\section*{Loss of modification by desorption during dose and purge}

An atomic layer etch cycle consists here of a dose of duration $t_\mathrm{dose}$, in which a gas modifies the surface, a purge of duration $t_\mathrm{purge}$, in which that gas is absent, and a removal step, which takes away the modified part of the surface. The coverage $\theta$ is the fraction of surface sites that hold a molecule of the modifying gas. The results rest on five premises.

\begin{enumerate}
\item The surface is flat and carries $n_s$ equivalent, independent sites per unit area. Each site holds at most one molecule.
\item The gas is ideal, has a Maxwell velocity distribution and shares the temperature $T$ of the surface, which is the same in dose and purge. Its partial pressure at the surface is a constant $p$ during the dose and zero throughout the purge.
\item A molecule of mass $m$ that strikes an empty site sticks, without dissociating, with probability $s$. One that strikes an occupied site does not stick.
\item An adsorbed molecule desorbs intact with probability per unit time $k_d=\nu\exp(-E/k_BT)$, where $\nu$ is a prefactor, $E>0$ the desorption energy per molecule and $k_B$ the Boltzmann constant. It leaves an empty site and takes no substrate atom with it. The parameters $n_s$, $s$, $\nu$ and $E$ are independent of temperature and coverage.
\item The removal step is instantaneous. If it meets a coverage $\theta_r$, it removes a mean depth $h=h_0\theta_r$, where $h_0$ is the depth for full coverage. It leaves a fresh surface with all sites empty, so each dose starts from $\theta=0$.
\end{enumerate}

\subsection*{Problem 1. The rate equation}

Find the equation that governs $\theta$ during the dose, and express its adsorption rate constant through the pressure.

\paragraph{Solution.}
The gas has the number density $p/k_BT$. Let $v$ be the velocity component towards the surface. Weighting the Maxwell distribution of this component with $v$, and integrating over the molecules that approach, gives the number of impacts per unit area and time:
\begin{equation}
\Gamma=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.
\label{eq:flux}
\end{equation}

\emph{Pause and predict. The flux is constant during the dose. Is the number of molecules that stick per second constant too?}

It is not, because an impact finds an empty site with probability $1-\theta$. Per unit area and time, $s\Gamma(1-\theta)$ molecules stick and $n_sk_d\theta$ desorb. Their difference is $n_s\,d\theta/dt$. Division by $n_s$ gives
\begin{equation}
\frac{d\theta}{dt}=k_a(1-\theta)-k_d\theta,
\label{eq:rate}
\end{equation}
with
\begin{equation}
k_a=\frac{s\,p}{n_s\sqrt{2\pi mk_BT}},\qquad k_d=\nu e^{-E/k_BT}.
\label{eq:constants}
\end{equation}
Both constants have the dimension of inverse time. The pressure enters $k_a$ and is absent from $k_d$.

\subsection*{Problem 2. The dose}

Solve Eq.~\eqref{eq:rate} for an initially empty surface, and count the molecules that desorb per site during the dose.

\paragraph{Solution.}
The right side of Eq.~\eqref{eq:rate} vanishes at the equilibrium coverage
\begin{equation}
\theta_\mathrm{eq}=\frac{k_a}{k},\qquad k=k_a+k_d,
\label{eq:equil}
\end{equation}
which is below 1 because $k_d>0$.

\emph{Pause and predict. Does desorption lengthen or shorten the time constant with which the coverage approaches this value?}

In these variables the rate equation reads $d\theta/dt=-k(\theta-\theta_\mathrm{eq})$. The difference $\theta-\theta_\mathrm{eq}$ therefore decays as $e^{-kt}$ from its initial value $-\theta_\mathrm{eq}$:
\begin{equation}
\theta(t)=\theta_\mathrm{eq}\left(1-e^{-kt}\right).
\label{eq:dose}
\end{equation}
The time constant $1/k$ is shorter than the value $1/k_a$ that holds without desorption.

\emph{Pause and predict. Does the shorter time constant make the coverage higher at any moment?}

Equation~\eqref{eq:dose} can be written as
\begin{equation}
\theta(t)=k_a\int_0^t e^{-(k_a+k_d)u}\,du.
\end{equation}
The integrand falls with increasing $k_d$ for every $u>0$, so desorption lowers the coverage at every $t>0$. The curve starts with the same slope $k_a$ and levels off sooner because it has a lower value to reach.

The number of molecules that desorb per site during the dose is
\begin{equation}
N_\mathrm{des}=\int_0^{t_\mathrm{dose}}k_d\theta\,dt
=k_d\theta_\mathrm{eq}\left[t_\mathrm{dose}-\frac{1-e^{-kt_\mathrm{dose}}}{k}\right].
\label{eq:count}
\end{equation}
This number grows without bound as the dose is lengthened, while the coverage settles at $\theta_\mathrm{eq}$: the gas refills the vacated sites.

\subsection*{Problem 3. The purge}

Find the coverage $\theta_r$ that is available to the removal step.

\paragraph{Solution.}
\emph{Pause and predict. Which term of the rate equation survives when the gas is switched off, and which time constant results?}

With $p=0$ the adsorption constant vanishes, and $d\theta/dt=-k_d\theta$. The coverage decays with the time constant $1/k_d$, which is longer than the time constant $1/k$ of the dose. The coverage is continuous at the switch, so the decay starts from Eq.~\eqref{eq:dose} taken at $t=t_\mathrm{dose}$. At the end of the purge,
\begin{equation}
\boxed{\theta_r=\frac{k_a}{k_a+k_d}\left[1-e^{-(k_a+k_d)t_\mathrm{dose}}\right]e^{-k_dt_\mathrm{purge}}}
\label{eq:result}
\end{equation}
The three factors are the equilibrium coverage, the fraction of it reached during the dose, and the fraction of the adsorbed molecules that survive the purge.

\emph{Pause and predict. Molecules desorb during the dose as well. Should the last exponent contain $t_\mathrm{dose}+t_\mathrm{purge}$?}

To decide, follow the molecules by their time of arrival. Between $u$ and $u+du$, a number $k_a[1-\theta(u)]\,du$ adsorb per site. Each must stay for a time $t_\mathrm{dose}-u+t_\mathrm{purge}$ to be present at the removal step, so
\begin{equation}
\theta_r=\int_0^{t_\mathrm{dose}}k_a[1-\theta(u)]\,e^{-k_d(t_\mathrm{dose}-u+t_\mathrm{purge})}\,du.
\end{equation}
By Eq.~\eqref{eq:rate}, $k_a(1-\theta)e^{k_du}$ is the derivative of $\theta e^{k_du}$ with respect to $u$. The integral therefore equals $\theta(t_\mathrm{dose})e^{-k_dt_\mathrm{purge}}$, which is Eq.~\eqref{eq:result} again. The first two factors already contain the desorption during the dose, and adding $t_\mathrm{dose}$ to the last exponent would count it twice.

\subsection*{Problem 4. The plateau}

A saturation curve is the depth per cycle plotted against dose time at fixed pressure, temperature and purge time. Find its plateau, and compare the losses that dose and purge contribute to it.

\paragraph{Solution.}
\emph{Pause and predict. If the curve has become flat, is the surface fully modified?}

For $t_\mathrm{dose}\to\infty$ the bracket in Eq.~\eqref{eq:result} tends to 1. The depth tends to $h_0\Theta$, with the plateau coverage
\begin{equation}
\Theta=\frac{k_a}{k_a+k_d}\,e^{-k_dt_\mathrm{purge}}<1.
\label{eq:plateau}
\end{equation}
The plateau lies below full coverage and falls exponentially with purge time. A flat curve thus shows that adsorption and desorption have come into balance, whatever the coverage at which they balance. The ratio $\theta_r/\Theta=1-e^{-kt_\mathrm{dose}}$ does not contain $t_\mathrm{purge}$, so curves for different purge times are vertically scaled copies of one another.

\emph{Pause and predict. Can a higher pressure lift the plateau to full coverage?}

Raising $p$ raises $k_a$ and drives $\theta_\mathrm{eq}$ towards 1, but it leaves the survival factor unchanged. Hence
\begin{equation}
\Theta<e^{-k_dt_\mathrm{purge}},\qquad \lim_{p\to\infty}\Theta=e^{-k_dt_\mathrm{purge}}.
\label{eq:ceiling}
\end{equation}
To compare the two losses, take the logarithm of Eq.~\eqref{eq:plateau}, which makes them additive:
\begin{equation}
\ln\frac{1}{\Theta}=\ln\left(1+\frac{k_d}{k_a}\right)+k_dt_\mathrm{purge}.
\label{eq:losses}
\end{equation}
The first term belongs to the dose and the second to the purge. Since $\ln(1+x)<x$ for $x>0$, the first is less than $k_d/k_a$. The purge term is therefore the larger one whenever $k_at_\mathrm{purge}\ge1$, for any value of $k_d$.

\subsection*{Problem 5. Rate constants from etch depths}

Suppose that depths per cycle are known at one pressure and temperature for freely chosen dose and purge times. Determine $k_d$, $k_a$ and $h_0$.

\paragraph{Solution.}
\emph{Pause and predict. Which time should be varied to isolate one rate constant?}

Vary the purge time. For equal doses and two purge times $t_1<t_2$, the depths $h_1$ and $h_2$ share $h_0$ and the first two factors of Eq.~\eqref{eq:result}. These cancel in the ratio, even if the dose is unsaturated:
\begin{equation}
k_d=\frac{\ln(h_1/h_2)}{t_2-t_1}.
\end{equation}
Next keep the purge fixed and compare the dose times $\tau$ and $2\tau$. Because $1-e^{-2k\tau}=(1-e^{-k\tau})(1+e^{-k\tau})$, the ratio of the depths is
\begin{equation}
\rho=\frac{h(2\tau)}{h(\tau)}=1+e^{-k\tau},\qquad\text{so}\qquad k=-\frac{\ln(\rho-1)}{\tau}.
\end{equation}
Then $k_a=k-k_d$. With both constants known, Eq.~\eqref{eq:result} gives $\theta_r$ for any one of the cycles, and $h_0=h/\theta_r$. Extrapolating the plateau depth to zero purge time gives $h_0\theta_\mathrm{eq}$, which must still be multiplied by $1+k_d/k_a$ to yield $h_0$.

\subsection*{Problem 6. Reaching a target coverage}

A coverage $\theta_r\ge\theta_*$ is required, with $0<\theta_*<1$. Find the conditions on dose time, purge time and temperature.

\paragraph{Solution.}
A finite dose gives $\theta_r<\Theta$, so the plateau must exceed the target. By Eq.~\eqref{eq:plateau}, this requires $\theta_\mathrm{eq}>\theta_*$ and
\begin{equation}
t_\mathrm{purge}<t_\mathrm{max}=\frac{1}{k_d}\ln\frac{\theta_\mathrm{eq}}{\theta_*}.
\label{eq:tmax}
\end{equation}
When these conditions hold, solving $\Theta(1-e^{-kt_\mathrm{dose}})\ge\theta_*$ for the dose time gives
\begin{equation}
t_\mathrm{dose}\ge t_\mathrm{min}=\frac{1}{k}\ln\frac{\Theta}{\Theta-\theta_*}.
\label{eq:tmin}
\end{equation}
The required dose diverges as the purge time approaches $t_\mathrm{max}$ from below.

\emph{Pause and predict. At fixed pressure and purge time, does the plateau pass through a maximum as the temperature rises?}

Equation~\eqref{eq:constants} gives $d\ln k_d/dT=E/k_BT^2$ and $d\ln k_a/dT=-1/(2T)$. Differentiating Eq.~\eqref{eq:losses} then yields
\begin{equation}
\frac{d\ln\Theta}{dT}=-\frac{k_d}{k}\left(\frac{E}{k_BT^2}+\frac{1}{2T}\right)-k_dt_\mathrm{purge}\frac{E}{k_BT^2}.
\label{eq:slope}
\end{equation}
Both terms are negative, so the plateau falls monotonically and has no maximum.

By Eq.~\eqref{eq:ceiling}, some pressure can lift the plateau above the target if $k_dt_\mathrm{purge}<\ln(1/\theta_*)$, and none can otherwise. Insert the expression for $k_d$ and take $\nu t_\mathrm{purge}>\ln(1/\theta_*)$, so that the outer logarithm below is positive. The condition becomes
\begin{equation}
T<T_\mathrm{max}=\frac{E}{k_B\ln\left[\nu t_\mathrm{purge}/\ln(1/\theta_*)\right]}.
\label{eq:Tmax}
\end{equation}
At or above $T_\mathrm{max}$, no combination of pressure and dose time reaches the target with this purge.

\subsection*{Problem 7. Acetylacetone on oxidised cobalt}

Let acetylacetone, of molecular mass $100.12$ amu, be the modifying gas, and let an oxidised cobalt surface carry the sites. Assume that the five premises hold, with the removal step taken to include the renewal of the oxidised surface. The assumed parameters of this model are $n_s=2\,\mathrm{nm^{-2}}$, $s=0.0001$, $\nu=1 \times 10^{13}\,\mathrm{s^{-1}}$, $E=1.4$ eV and $h_0=0.2$ nm. All numbers that follow are properties of the model and are not claimed for the real surface.

The cycle runs at $T=500$ K and $p=2$ Pa, with $t_\mathrm{dose}=3$ s and $t_\mathrm{purge}=5$ s. Find the depth per cycle. Then compare a tenfold longer dose, a tenfold higher pressure and a tenfold shorter purge.

\paragraph{Solution.}
Equation~\eqref{eq:flux} gives $\Gamma=2.36 \times 10^{22}\,\mathrm{m^{-2}\,s^{-1}}$, and Eq.~\eqref{eq:constants} gives
\begin{equation}
k_a=1.18\,\mathrm{s^{-1}},\qquad k_d=0.0774\,\mathrm{s^{-1}}.
\end{equation}
The time constants are $1/k=0.797$ s in the dose and $1/k_d=12.9$ s in the purge.

\emph{Pause and predict. Which of the three factors in Eq.~\eqref{eq:result} is the smallest?}

In the order of that equation the factors are
\begin{equation}
\theta_r=0.938\times0.977\times0.679=0.623,
\end{equation}
so the survival factor is the smallest. The depth per cycle is $h=0.125$ nm. The dose has reached $97.7$ percent of the plateau, yet the plateau itself is $\Theta=0.637$. In Eq.~\eqref{eq:losses} the dose term is $0.0636$ and the purge term is $0.387$. This order agrees with Problem 4, since $k_at_\mathrm{purge}=5.89$ exceeds 1.

By Eq.~\eqref{eq:count}, $0.161$ molecules per site desorb during the dose. Because sites are refilled, the coverage at the end of the dose lies a smaller amount, $0.0542$, below the value $1-e^{-k_at_\mathrm{dose}}$ that it would have without desorption. During the purge $0.294$ molecules per site desorb, and none is replaced.

\emph{Pause and predict. Which of the three tenfold changes gains the most?}

Applying each change by itself in Eq.~\eqref{eq:result} gives the following values.

\begin{center}
\begin{tabular}{lcc}
Cycle & $\theta_r$ & $h$ (nm)\\
\hline
Original & $0.623$ & $0.125$\\
Tenfold longer dose & $0.637$ & $0.127$\\
Tenfold higher pressure & $0.675$ & $0.135$\\
Tenfold shorter purge & $0.882$ & $0.176$
\end{tabular}
\end{center}

The shorter purge gains the most. The longer dose is bounded by the plateau, $0.637$, and the higher pressure by the survival factor, $0.679$.

\subsection*{Problem 8. Restoring the acetylacetone coverage}

In the model of Problem 7, a coverage of at least $\theta_*=0.9$ is required at $p=2$ Pa. Find the limit on the purge time at $500$ K and the limit on the temperature for the original purge. Decide whether the original dose and purge suffice at $470$ K, and tabulate the plateau against temperature.

\paragraph{Solution.}
At $500$ K the equilibrium coverage exceeds the target, so Eq.~\eqref{eq:tmax} applies and gives $t_\mathrm{max}=0.539$ s. The original purge is longer than this. Its survival factor is itself below the target, so no increase in pressure can compensate. If that purge is kept, Eq.~\eqref{eq:Tmax} requires a temperature below $T_\mathrm{max}=481$ K.

\emph{Pause and predict. Is a temperature below $T_\mathrm{max}$ enough to guarantee the target?}

It is not, because $T_\mathrm{max}$ was derived in the limit of infinite pressure and dose time. The plateau and the dose must still be checked at the actual pressure. At $470$ K the plateau is $\Theta=0.945$, above the target, and Eq.~\eqref{eq:tmin} gives $t_\mathrm{min}=2.49$ s. The original dose of $3$ s therefore suffices. It yields $\theta_r=0.921$ and a depth of $0.184$ nm per cycle.

Equations~\eqref{eq:constants}, \eqref{eq:equil} and \eqref{eq:plateau} give the plateau at four temperatures, for the two purge times shown in parentheses.

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $k_a$ ($\mathrm{s^{-1}}$) & $k_d$ ($\mathrm{s^{-1}}$) & $\theta_\mathrm{eq}$ & $\Theta$ ($1$ s) & $\Theta$ ($5$ s)\\
\hline
$440$ & $1.26$ & $9.21 \times 10^{-4}$ & $0.999$ & $0.998$ & $0.995$\\
$470$ & $1.21$ & $0.00973$ & $0.992$ & $0.982$ & $0.945$\\
$500$ & $1.18$ & $0.0774$ & $0.938$ & $0.868$ & $0.637$\\
$530$ & $1.14$ & $0.487$ & $0.701$ & $0.431$ & $0.061$
\end{tabular}
\end{center}

Both plateau columns fall with temperature, as Eq.~\eqref{eq:slope} requires. The dependence on purge time grows with $k_d$: lengthening the purge from $1$ s to $5$ s multiplies the saturated depth per cycle of the model cobalt oxide surface by $0.996$ at $440$ K and by $0.143$ at $530$ K.

Temperature is varied continuously in the figure, which shows $\theta_\mathrm{eq}$ and the plateau $\Theta$ for both purge times at $p=2$ Pa: the longer the purge, the lower the temperature at which the plateau drops below the target $\theta_*=0.9$. For the 5 s purge, even infinite pressure lifts the plateau only slightly, to the survival factor $e^{-k_dt_\mathrm{purge}}$. This ceiling crosses the target at $T_\mathrm{max}=481$ K, where the equilibrium coverage is still close to 1.

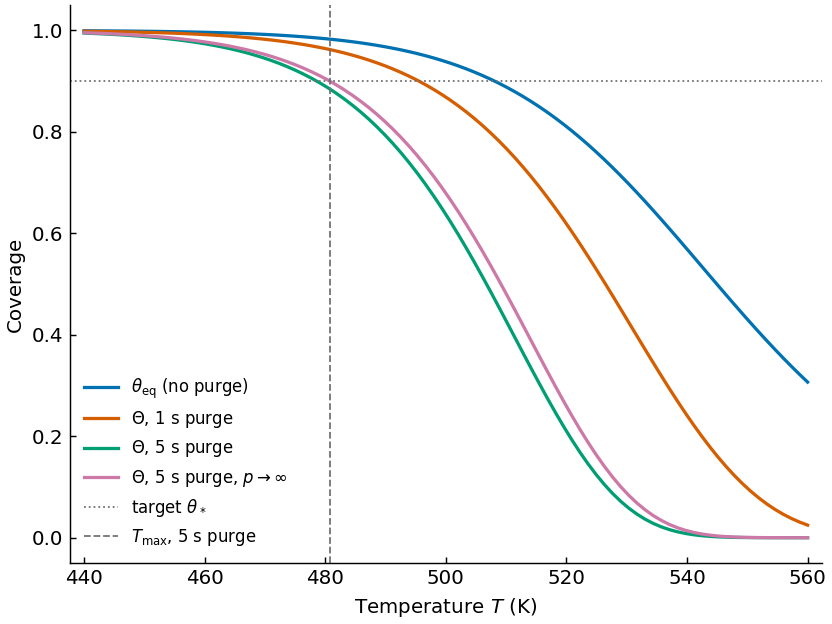

